> Three curves, two panels: which one do I use to say how much material lands within a given depth of the channel?

It depends on whether you want the rate at one depth or the total down to it. The setting is an exact diffusion solution for a comb of very thin, long parallel branches, a distance $W$ apart, whose edges catch every atom that touches them. Only atoms arriving from far in front are counted, so anything deposited directly into the channels must be added separately. Depth $z$ starts at the branch tips, $D$ is the diffusion coefficient, and $G$ is the density slope far in front. The rate per wall length is $j$, and one channel receives $DGW$ atoms per unit time in all.

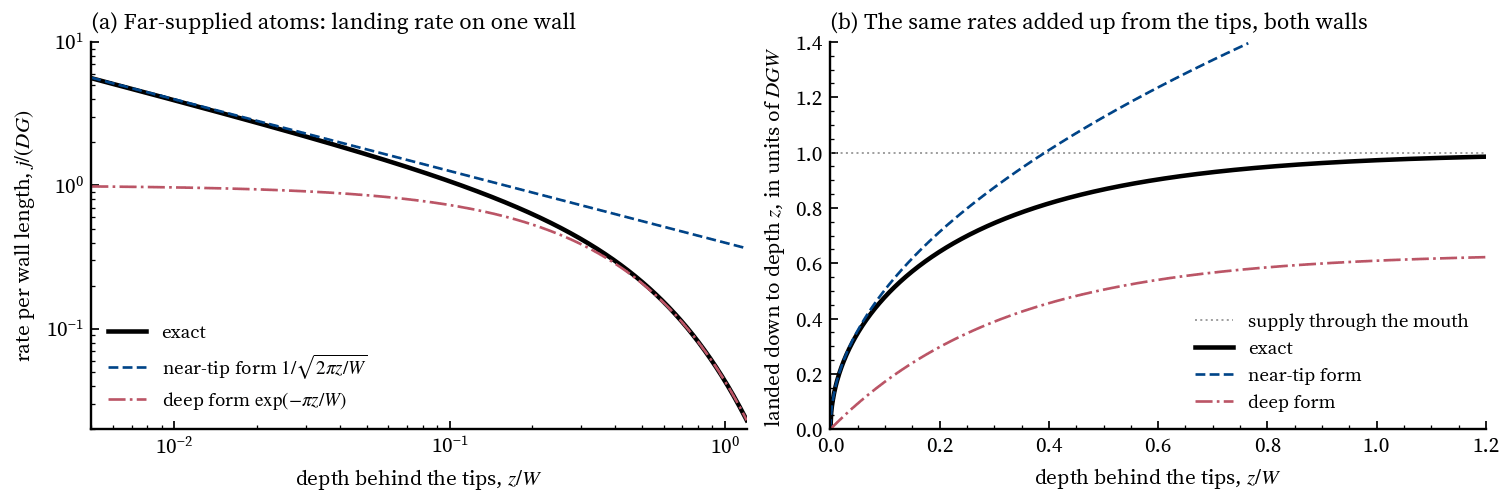

**First, try one depth in both panels.** At $z/W = 0.4$ in (a), the salmon deep form has almost joined the black curve: it is only about 4% low. Now go to 0.4 in (b) and compare the same two colours. The salmon total is little more than half the black one.

The missing atoms landed near the tips, where the deep form badly underestimates the rate. Agreement further down can't bring them back. You can see this to the right of about 0.6 in (b), where black and salmon run nearly parallel, a fixed distance apart. That distance is $1 - 2/\pi \approx 0.36$ of the whole supply.

**Option 1: the deep form, counted from the far end.** Don't ask it what has landed; ask what is still to land:

$$\text{fraction landing deeper than } z \approx \frac{2}{\pi}\,e^{-\pi z/W}$$

This is the best choice for tails and cut-offs. Suppose you can ignore the last 10% of the atoms. Setting the expression to 0.1 gives

$$z = \frac{W}{\pi}\ln\frac{20}{\pi} \approx 0.59\,W,$$

which you can check where the black curve in (b) reaches 0.9. Cutting the remainder by another factor of ten costs a further $(W/\pi)\ln 10 \approx 0.73\,W$, wherever in the tail you start.

**Option 2: the near-tip form, counted from the tips.** The blue curve is best for the first stretch of wall, and it is more forgiving for totals than for rates. At $z/W = 0.1$ its rate is 18% too high, but its total is only about 5% too high, because much of that total landed further forward, where the form is accurate. It also gives you a quick scaling rule: the total grows as $\sqrt{z}$, so catching twice as many atoms takes four times the depth. Stop well before blue crosses the dotted line in (b), since past that point it lands more atoms than enter the channel.

**Option 3: the exact curve, for the middle.** If you want local rates within roughly 4%, blue serves up to about $z/W = 0.025$ and salmon from about 0.4. On the logarithmic axis of (a), the stretch between looks like a modest transition. To see how much it matters, read the black curve in (b) at 0.4 and subtract the roughly 0.25 that has landed by 0.025. More than half of all the atoms land in that "transition", so it deserves the full expression:

$$\text{fraction landed by } z = 1-\frac{2}{\pi}\arcsin\left(e^{-\pi z/W}\right)$$

For the rate on one wall, use $j = DG/\sqrt{e^{2\pi z/W}-1}$.

So my choice would be:

| What you need | Use |
|---|---|
| Total on the first $0.1\,W$ of wall | near-tip form |
| Rate beyond $0.4\,W$, or the fraction still to land there | deep form |
| Rate or total in between | exact expression |

If you only want a rough total and prefer the two simple forms, switch from Option 2 to Option 1 near $z = 0.13\,W$. Both are then too high by about 0.04 of the supply, and that is the worst error you'll meet with this patch.

One check before you apply any of this to a real edge: if atoms attach slowly instead of sticking on contact, they get deeper into the channel, and the $0.59\,W$ cut-off would be too shallow.